## Problem 1. A screening constant from two coefficients

**Lecturer:** Take electrons bound to an infinitely heavy point nucleus of charge $Z$, with the nonrelativistic Coulomb Hamiltonian. Lengths are in Bohr radii and energies in hartrees, $E_h$ = 27.211 eV. Let $E_0Z^2$ be the energy of a level without electron repulsion. Define its screening function by $E=E_0[Z-\sigma(Z)]^2$ with $Z-\sigma(Z)>0$, and find the limit of $\sigma(Z)$ at large $Z$.

### Solution

**Lecturer:** Measuring lengths in units of $1/Z$ turns the Hamiltonian into

$$H=Z^2\left(H_0+\frac{V}{Z}\right),\qquad H_0=\sum_i\left(-\frac12\nabla_i^2-\frac1{r_i}\right),\qquad V=\sum_{i<j}\frac1{r_{ij}}.$$

Perturbation theory in $1/Z$ then gives

$$E=E_0Z^2+E_1Z+E_2+O(1/Z),\qquad E_0=-\sum_i\frac1{2n_i^2},\qquad E_1=\langle V\rangle.$$

The average uses hydrogen orbitals with principal quantum numbers $n_i$, in a state that diagonalises $V$ within the degenerate level. Expanding $\sigma(Z)=Z-\sqrt{E/E_0}$ yields

$$\sigma(Z)=\sigma+\frac{\sigma^2-E_2/E_0}{2Z}+O(Z^{-2}),\qquad \boxed{\sigma=-\frac{E_1}{2E_0}}.\tag{1}$$

**Student:** A square with two parameters can't stand for a whole series.

**Lecturer:** It reproduces the first two terms. Its constant term is $E_0\sigma^2$ in place of $E_2$, and that mismatch is the $1/Z$ term in (1). The same algebra holds for a difference of two levels, with the differences of their coefficients, provided $\Delta E_0\neq0$.

## Problem 2. Two electrons

**Lecturer:** Find $\sigma$ for $1s^2$. The radial functions we need, normalised by $\int_0^\infty P^2dr=1$, are

$$P_{1s}=2re^{-r},\qquad P_{2s}=\frac{r(2-r)e^{-r/2}}{2\sqrt2},\qquad P_{2p}=\frac{r^2e^{-r/2}}{2\sqrt6}.$$

With $r_<$ and $r_>$ the smaller and larger of $r$ and $r'$, define the direct and exchange integrals

$$F^k(a,b)=\iint P_a^2(r)\,P_b^2(r')\,\frac{r_<^k}{r_>^{k+1}}\,dr\,dr',$$

$$G^k(a,b)=\iint P_a(r)P_b(r)\,P_a(r')P_b(r')\,\frac{r_<^k}{r_>^{k+1}}\,dr\,dr'.$$

### Solution

**Lecturer:** The spins are opposite, so there is no exchange term and $E_1=F^0(1s,1s)$. One $1s$ electron repels another through the potential

$$Y(r)=\frac1r\int_0^rP_{1s}^2\,dr'+\int_r^\infty\frac{P_{1s}^2}{r'}\,dr'=\frac1r-\left(1+\frac1r\right)e^{-2r}.$$

Hence $E_1=\int_0^\infty P_{1s}^2Y\,dr=1-\frac38=\frac58$. With $E_0=-1$, equation (1) gives $\sigma=5/16$.

**Student:** Each electron feels the whole repulsion. I would have expected $5/8$.

**Lecturer:** You get that for the ionisation energy. The remaining one-electron ion has energy $-Z^2/2$, so removing an electron costs $Z^2/2-5Z/8+O(1)$, and (1) gives $5/8$. In the total energy the same repulsion is set against two orbital energies, which halves the constant. A screening constant therefore belongs to a specified energy.

## Problem 3. Three electrons

**Lecturer:** Find the screening constants for the total energy of $1s^2\,2s$ and for the removal of its $2s$ electron.

### Solution

**Student:** At zeroth order $1s^2\,2s$ is degenerate with $1s^2\,2p$. Don't we have to diagonalise?

**Lecturer:** The two have opposite parity, which $V$ conserves, so they do not mix. The $2s$ electron has a direct interaction with both $1s$ electrons and exchange with the one of parallel spin. Since $\langle1/r\rangle_{2s}=1/4$,

$$F^0(1s,2s)=\int_0^\infty P_{2s}^2Y\,dr=\frac14-\frac{13}{324}=\frac{17}{81}.$$

The overlap density $P_{1s}P_{2s}$ produces the potential $\frac{2\sqrt2}{27}(2+3r)e^{-3r/2}$, so

$$G^0(1s,2s)=\frac2{27}\int_0^\infty r^2(2-r)(2+3r)e^{-3r}\,dr=\frac{16}{729}.$$

The coefficients are

$$E_0=-\frac98,\qquad E_1=\frac58+2\cdot\frac{17}{81}-\frac{16}{729}=\frac{5965}{5832},$$

and $\sigma=\frac49E_1$ = 0.4546. Subtracting this level from $1s^2$ gives the ionisation energy

$$I=\frac{Z^2}{8}-\frac{290}{729}Z+O(1)=\frac18(Z-\sigma_{2s})^2+O(1).$$

The valence constant $\sigma_{2s}$ is four times the coefficient 0.3978, or 1.59.

**Student:** Two inner electrons ought to screen two charges.

**Lecturer:** They would if the $2s$ electron felt $Y=1/r$ from each and had no exchange. Keeping the pieces apart,

$$\sigma_{2s}=2-8\cdot\frac{13}{324}-4\cdot\frac{16}{729}.$$

Penetration into the $1s$ cloud takes away 0.321, and exchange takes away 0.088.

## Problem 4. An electron and a full subshell

**Lecturer:** Find the mean repulsion $w(a,b)$ between an electron in subshell $a$ and one of the other electrons of a full subshell $b$. Treat the pairs among $1s$, $2s$ and $2p$ that contain a $1s$ or a $2p$ electron.

### Solution

**Lecturer:** Expand $1/r_{12}$ in multipoles and sum over the full subshell with the addition theorem for spherical harmonics. For orbital angular momenta $l_a$ and $l_b$, direct minus exchange energy is

$$W(a,b)=(2l_b+1)\left[2F^0(a,b)-\sum_k\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}^2G^k(a,b)\right],$$

whatever the electron's magnetic quantum number and spin. The squared $3j$ symbol is $1$ for $(0,0,0)$, $1/3$ for any ordering of $(0,1,1)$, and $2/15$ for $(1,2,1)$.

**Student:** For $a=b$ your sum includes the electron's repulsion with itself.

**Lecturer:** Its direct and exchange self-terms are equal and cancel. With $G^k(a,a)=F^k(a,a)$ we get, for example, $W(2p,2p)=5F^0-\frac25F^2$. To obtain $w$, divide $W$ by the number of partners: $4l_b+2$ for $a\ne b$, and $4l_b+1$ for $a=b$.

Splitting each radial integral at $r=r'$ reduces it to terms of the form

$$\int_0^\infty dr\,r^me^{-\lambda r}\int_r^\infty dr'\,r'^{\,n}e^{-\mu r'}=\sum_{j=0}^n\frac{n!\,(m+j)!}{j!\,\mu^{n-j+1}(\lambda+\mu)^{m+j+1}}.$$

Thus $F^2(2p,2p)=\frac{2}{24^2}\left(\frac{6!}{2^7}+\frac{7!}{2^8}\right)=\frac{45}{512}$, and the same rule supplies the other entries.

| Pair | $F^0$ | Other integral | Formula for $w$ | $w$ |
|---|---|---|---|---|
| $1s,1s$ | $5/8$ | none | $F^0$ | 0.6250 |
| $1s,2s$ | $17/81$ | $G^0=16/729$ | $F^0-\frac12G^0$ | 0.1989 |
| $1s,2p$ | $59/243$ | $G^1=112/3^7$ | $F^0-\frac16G^1$ | 0.2343 |
| $2s,2p$ | $83/512$ | $G^1=45/512$ | $F^0-\frac16G^1$ | 0.1475 |
| $2p,2p$ | $93/512$ | $F^2=45/512$ | $F^0-\frac2{25}F^2$ | 0.1746 |

## Problem 5. The Kα screening constant

**Lecturer:** As our assumed model of a Kα emitter, take a nine-electron ion with no electrons beyond $n=2$. A $2p$ electron fills a $1s$ hole:

$$1s\,2s^2\,2p^6\;\longrightarrow\;1s^2\,2s^2\,2p^5.$$

Find the screening constant of the transition energy $\Delta E$.

### Solution

**Student:** The initial level is degenerate with a continuum. Two $n=2$ electrons have zeroth-order energy $-1/4$, and so does a $1s$ electron together with a free one of energy $1/4$.

**Lecturer:** That is the Auger channel, and it is a premise of the model that we drop this coupling. Among bound configurations, $V$ moves at most two electrons. No other pair of shells has the energy of $(1,1)$, $(1,2)$ or $(2,2)$, so within the degenerate level $V$ preserves the shell populations. The one-hole determinants with given populations differ in parity, orbital projection or spin projection, so $V$ is diagonal in them.

The initial state has $E_0=-3/2$ and the final state $E_0=-15/8$, whence $\Delta E_0=3/8$. Removing an electron from subshell $a$ of the closed configuration $1s^2\,2s^2\,2p^6$ lowers $\langle V\rangle$ by its repulsion $U_a$ with the other nine:

$$U_{1s}=w(1s,1s)+2w(1s,2s)+6w(1s,2p),$$

$$U_{2p}=2w(1s,2p)+2w(2s,2p)+5w(2p,2p).$$

These are $U_{1s}$ = 2.4284 and $U_{2p}$ = 1.6365. The energy of the closed configuration cancels in the difference, leaving $\Delta E_1=U_{2p}-U_{1s}$. Equation (1) gives Moseley's form:

$$\boxed{\Delta E=\frac38(Z-\sigma_K)^2+O(1),\qquad \sigma_K=\frac43\,(U_{1s}-U_{2p})}$$

Numerically, $\sigma_K$ = 1.056.

**Student:** So it is close to one because the remaining $1s$ electron hides one nuclear charge.

**Lecturer:** Test that by sorting the terms according to the eight electrons that stay in their subshells:

$$\sigma_K=\frac43\Big\{[w(1s,1s)-w(1s,2p)]+2[w(1s,2s)-w(2s,2p)]+5[w(1s,2p)-w(2p,2p)]\Big\}.$$

Each bracket is the rise in mean repulsion with one such electron when the active electron drops from $2p$ to $1s$. The $1s$ electron contributes 0.521, the two $2s$ electrons 0.137, and the five $2p$ electrons 0.398. The $1s$ electron thus supplies just under half of $\sigma_K$, and the $n=2$ shell supplies the rest.

## Problem 6. From aluminium to copper

**Lecturer:** Evaluate the model for nuclear charges from Al to Cu. Compare the Moseley square with the series cut after two terms, and find the screening function that the cut series implies.

### Solution

**Lecturer:** The two energies are

$$\Delta E_{\rm sq}=\frac38(Z-\sigma_K)^2E_h,\qquad \Delta E_{\rm cut}=\left(\frac38Z^2-\frac34\sigma_KZ\right)E_h.$$

The definition in Problem 1, applied to the second, gives $\sigma_{\rm cut}(Z)=Z-\sqrt{Z^2-2\sigma_KZ}$.

| Nucleus | $Z$ | $\Delta E_{\rm sq}$ (keV) | $\Delta E_{\rm cut}$ (keV) | $\sigma_{\rm cut}(Z)$ |
|---|---|---|---|---|
| Al | 13 | 1.456 | 1.444 | 1.103 |
| Si | 14 | 1.710 | 1.698 | 1.099 |
| Ti | 22 | 4.476 | 4.465 | 1.082 |
| Co | 27 | 6.868 | 6.857 | 1.077 |
| Cu | 29 | 7.968 | 7.957 | 1.076 |

Screening lowers the Moseley square below the unscreened value $\frac38Z^2E_h$ by 15.6 percent for Al and by 7.1 percent for Cu.

**Student:** The two energy columns differ by $\frac38\sigma_K^2E_h$ = 11.4 eV at every $Z$. Can I take that as the error bar?

**Lecturer:** No. The square sets $\Delta E_2=\frac38\sigma_K^2$ and the cut series sets $\Delta E_2=0$, while our first-order calculation does not determine $\Delta E_2$. By (1),

$$\sigma(Z)=\sigma_K+\frac{\sigma_K^2}{2Z}-\frac{4\,\Delta E_2}{3Z}+O(Z^{-2}).$$

To this order, each hartree of $\Delta E_2$ lowers the screening function by 0.10 at Al and by 0.046 at Cu.

The gap between the curves closes roughly as $1/Z$, and all three tend to the Moseley square's constant $\sigma_K$ = 1.056. They show the screening function of $\Delta E=\frac38Z^2-\frac34\sigma_KZ+\Delta E_2$ for the cut series, $\Delta E_2=0$, and for the illustrative values $\Delta E_2=\pm1$ hartree. The cut series approaches $\sigma_K$ from above, but a $\Delta E_2$ larger than $\frac38\sigma_K^2$ makes the approach one from below.

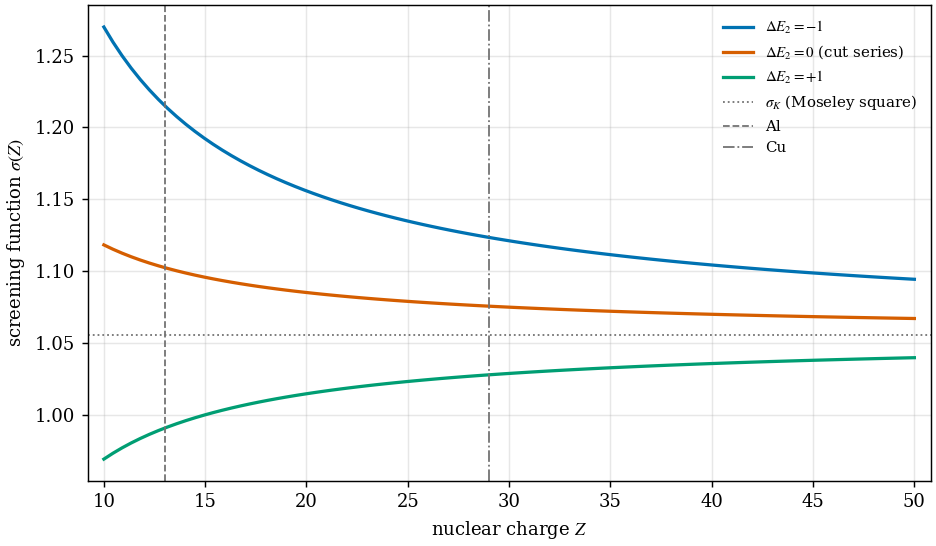

**Student:** Then what have the two coefficients fixed?

**Lecturer:** They have fixed the asymptote of the Moseley plot, which is independent of $\Delta E_2$. For the nonrelativistic nine-electron model, $\sqrt{\Delta E/E_h}$ plotted against $Z$ approaches a straight line with slope $\sqrt{3/8}$ that crosses the $Z$ axis at $\sigma_K$ = 1.056.